# Tunnel splitting from the mid-plane density

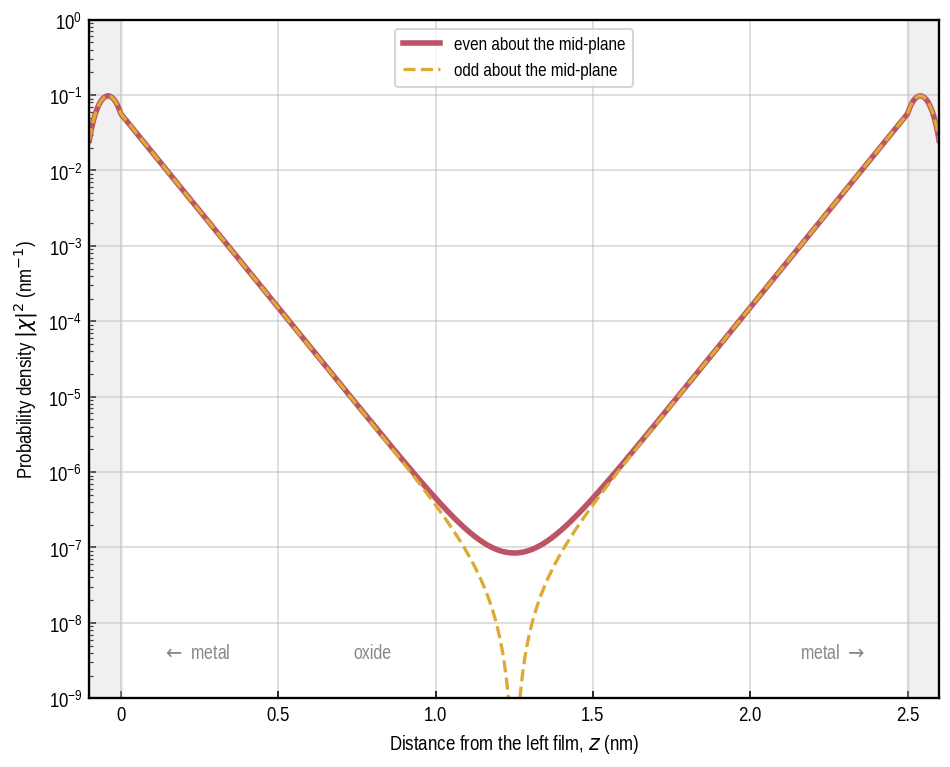

When two identical metal films are separated by a thin insulator, each level of a single film becomes a pair. One state of the pair is even about the mid-plane of the insulator and the other is odd. Their energy difference, the **tunnel splitting** $\Delta E$, can be estimated from the probability density in the insulator.

The example is a one-electron model of two 10 nm aluminium films separated by 2.5 nm of silicon dioxide, with rough typical parameters. The electron has no momentum along the films, and $\chi(z)$ is its normalized wavefunction across them. Only the outermost 0.1 nm of each film is drawn.

## Relation between density and splitting

Over most of the oxide the two curves coincide, so the states have tails of equal amplitude. They separate only around the mid-plane, where the tails from the two films are comparable in size. There the even state adds them and the odd state subtracts them. If the straight flanks are extended inwards, they meet a factor of four below the minimum of the solid curve, because two equal amplitudes double the wavefunction and quadruple its square.

To obtain the splitting, multiply the wave equation of each state by the other state, subtract, and integrate from the mid-plane to the far right. Only a boundary term at the mid-plane survives:

$$\Delta E\int_{\text{right half}}\chi_e\chi_o\,dz=\frac{\hbar^2}{2m_{ox}}\,\chi_e\,\chi_o'\Big|_{\text{mid}} .$$

Here $\chi_e$ and $\chi_o$ are the even and odd states, with signs chosen so that both are positive in the right half of the oxide, and $m_{ox}$ is the electron's effective mass in the oxide. Inside the right film both states oscillate, but they change sign almost together. They are thus nearly identical in the right half, which holds half of the probability, so the integral is very nearly $1/2$. In the oxide they vary as a hyperbolic cosine and a hyperbolic sine of equal amplitude, so the slope of the odd state at its node is $\kappa$ times the height of the even state, where $\kappa$ is the decay constant of the wavefunction. Hence, for weak coupling,

$$\Delta E\simeq\frac{\hbar^2\kappa}{m_{ox}}\,|\chi_e|^2_{\text{mid}} .$$

The right side is positive, so the even state has the lower energy.

## Estimate

The decay constant follows from a straight flank. On the left, the density passes $10^{-2}$ nm$^{-1}$ near $z=0.15$ nm and $10^{-5}$ nm$^{-1}$ near $0.73$ nm. Since the density falls as $e^{-2\kappa z}$,

$$\kappa\approx\frac{3\ln 10}{2\times0.58\ \text{nm}}\approx6.0\ \text{nm}^{-1}.$$

With $m_{ox}=0.4\,m_e$ and $\hbar^2/m_e=0.0762$ eV nm², the prefactor is

$$\frac{\hbar^2\kappa}{m_{ox}}\approx\frac{0.0762\times6.0}{0.4}\ \text{eV nm}\approx1.1\ \text{eV nm}.$$

The remaining factor is the height of the solid curve at its minimum. Multiplying that reading by the prefactor gives a splitting close to $10^{-7}$ eV, for a level that lies more than 11 eV above the bottom of the metal band.

The splitting also sets a time. An electron placed in the left film is an equal mixture of the even and odd states, and it reaches the right film when their relative phase has changed by $\pi$:

$$t=\frac{\pi\hbar}{\Delta E}\approx2\times10^{-8}\ \text{s}.$$

This coherent transfer belongs to the ideal model. In real films, scattering by lattice vibrations and minute differences in thickness would hide so small a splitting.

## Dependence on thickness

The flanks also show how the splitting changes with the oxide thickness $d$, if the films and the level stay the same. Each tenfold fall in density takes about 0.19 nm along a flank. Widening the oxide by some amount moves the mid-plane away from each film by only half that amount. A tenfold smaller splitting therefore requires about 0.39 nm of additional oxide, twice the distance measured on the flank. In symbols, the density of one tail falls as $e^{-2\kappa z}$, while the splitting falls as $e^{-\kappa d}$.